Undercut in a sacrificial slit: the linear-parabolic law

Xenon difluoride vapour enters a slit between two unreactive surfaces and etches the silicon at its far end. As the silicon recedes, the slit grows longer and the gas has farther to diffuse. This guide derives the undercut L as a function of time t. At each line marked "Predict", write down your answer before reading on.

PREMISES AND CONVENTIONS

Geometry. A silicon layer of uniform height h lies between an oxide ceiling and an unreactive floor. The inlet is at x = 0 and the silicon front is a plane at x = L(t), with L(0) = 0. Nothing varies along the inlet edge.

Transport. XeF₂ is dilute in an inert carrier gas at uniform temperature, and there is no bulk flow. Its number density n depends on x alone, and its flux towards the silicon is J = −D dn/dx, with a constant diffusion coefficient D.

Inlet. The density at x = 0 is held at n₀.

Reaction. The front consumes k nₛ molecules of XeF₂ per unit area and time, where nₛ is the gas density at the front. The constant k is a velocity, and it counts XeF₂ molecules, not silicon atoms.

Stoichiometry. The reaction is

Si + 2 XeF₂ → SiF₄ + 2 Xe

The solid contains N silicon atoms per unit volume. The products leave without changing D, n₀ or k.

Quasi-steady state. At each instant the gas has the steady profile that belongs to the current value of L.

STEP 1. THE DENSITY PROFILE

Consider a thin slice of the slit between x and x + dx. The ceiling and floor consume nothing, and in the steady profile the slice stores nothing more.

Predict: how does J vary along the slit?

What enters the slice must leave it, so J is the same at every x. Since J = −D dn/dx and D is constant, the slope dn/dx is constant too. The profile is a straight line from n₀ at the inlet to nₛ at the front:

n(x) = n₀ − (n₀ − nₛ) x/L

The flux is therefore

J = D (n₀ − nₛ)/L   (1)

STEP 2. THE DENSITY AT THE FRONT

Equation (1) still contains the unknown nₛ, so a second condition is needed.

Predict: what must the arriving flux equal?

It must equal the consumption at the front:

D (n₀ − nₛ)/L = k nₛ

Multiply by L and collect the terms in nₛ:

D n₀ = (D + kL) nₛ

nₛ = n₀/(1 + kL/D)   (2)

Insert this in J = k nₛ and divide numerator and denominator by k/D:

J = D n₀/(L + D/k)   (3)

The same result can be written n₀/J = L/D + 1/k. The term L/D is the resistance of the slit to diffusion, and 1/k is the resistance of the surface reaction. They act in series and are equal when L = D/k.

STEP 3. FROM GAS FLUX TO FRONT SPEED

Let the front have area A and advance by dL in the time dt. This removes N A dL silicon atoms.

Predict: how many XeF₂ molecules does this take?

Each silicon atom takes two, so the number is 2N A dL. The gas delivers J A dt molecules in the same time. Equate the two:

2N A dL = J A dt

The area cancels, and with it the height h. With equation (3),

dL/dt = J/(2N) = D n₀/[2N (L + D/k)]   (4)

STEP 4. INTEGRATION

Predict: which powers of L will appear once equation (4) is integrated?

Separate the variables:

(L + D/k) dL = [D n₀/(2N)] dt

The parameters on both sides are constant. Integrate the left side from 0 to L and the right side from 0 to t:

L²/2 + (D/k) L = D n₀ t/(2N)   (5)

This is the linear-parabolic law. The quadratic term comes from diffusion through the growing slit, and the linear term comes from the reaction at the front. The two terms are equal at L = 2D/k. This is twice the length at which the instantaneous resistances are equal, because equation (5) adds up the whole history of the etch.

STEP 5. THE UNDERCUT AS A FUNCTION OF TIME

Multiply equation (5) by 2 and complete the square:

(L + D/k)² = (D/k)² + D n₀ t/N

Predict: which sign of the square root applies?

L + D/k is positive, so the positive root applies:

L(t) = −D/k + √[(D/k)² + D n₀ t/N]   (6)

At t = 0 this gives L = 0, as required.

STEP 6. THE TWO LIMITS

Multiply and divide equation (6) by the sum of the root and D/k:

L(t) = (D n₀ t/N)/{D/k + √[(D/k)² + D n₀ t/N]}

Predict: what happens to D when t tends to zero?

The denominator tends to 2D/k, and D cancels:

L/t → k n₀/(2N) as t → 0

The etch starts at a rate set by the reaction. As t grows without bound, the term with t dominates under the root, and

L/√t → √(D n₀/N) as t → ∞

Here k has dropped out, and the leading growth is set by diffusion.

STEP 7. THE GAS STORED IN THE SLIT

The steady profile leaves out the gas needed to fill the lengthening slit. Its amount can be compared with the amount consumed.

Predict: what ratio of densities sets the size of this omission?

Per unit cross-section, the straight-line profile holds L (n₀ + nₛ)/2 molecules. This is less than n₀L, since nₛ < n₀ for L > 0. The etch has by then consumed 2N L molecules per unit cross-section. Hence

stored/consumed < n₀/(2N)   (7)

The length L has cancelled, so this bound holds at every stage of the etch.

NUMERICAL ILLUSTRATION

Take a model polysilicon layer 2 µm high under oxide, to be undercut by 150 µm from one edge. The temperature is 300 K and the partial pressure of XeF₂ at the inlet is 100 Pa. The model uses three assumed parameters:

D = 0.5 cm²/s
k = 1 m/s
N = 5 × 10²² cm⁻³

The results below are therefore those of the model.

Inlet density. The ideal-gas law, with p the partial pressure, T the temperature and k_B the Boltzmann constant, gives

n₀ = p/(k_B T) = 2.41 × 10¹⁶ cm⁻³

The bound in (7) is then n₀/(2N) = 2.41 × 10⁻⁷, so the stored gas is less than one millionth of the gas consumed.

Characteristic length. D/k = 50 µm.

Predict: will the reaction term or the diffusion term take more of the etch time?

The target exceeds 2D/k, so the diffusion term is the larger. Solve equation (5) for the time:

t = 2N L/(k n₀) + N L²/(D n₀)

Reaction term: 621 s
Diffusion term: 932 s
Total: t = 1550 s, or 25.9 minutes

The initial rate is k n₀/(2N) = 0.241 µm/s. If it persisted, the etch would take just the reaction term. By the end, equation (2) gives nₛ/n₀ = 0.250, and the front speed has fallen to the same fraction of its initial value.

Predict: does twice the time give twice the undercut?

It does not. Equation (6) with 2t gives L = 228 µm, so the second period adds 78.4 µm to the first 150 µm.

Step 6 is illustrated here by the undercut L(t) of equation (6) and its two limits, on logarithmic axes, with D = 0.5 cm²/s, k = 1 m/s, N = 5 × 10²² cm⁻³ and n₀ = 2.41 × 10¹⁶ cm⁻³ held fixed. The full law follows the reaction limit at early times and bends over towards the diffusion limit at late times. It lies below both limits throughout, and the gap is widest around the changeover, where neither limit alone is a good approximation.

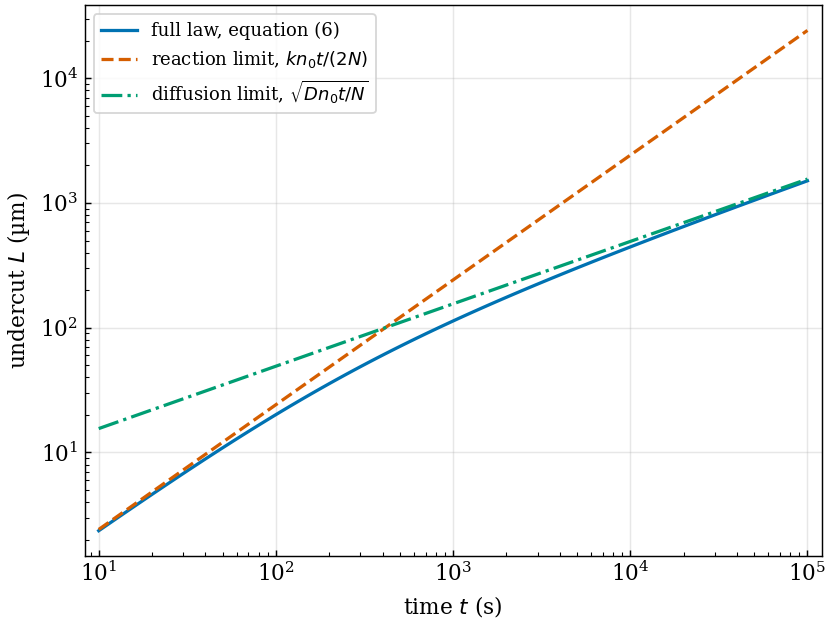

The height of the layer does not enter the time, but it does set the gas consumption. For each millimetre of edge, the undercut of 150 µm consumes 2N h L = 3.00 × 10¹⁶ molecules of XeF₂. A layer twice as high would take twice as much gas and, under the same premises with the same D, the same time.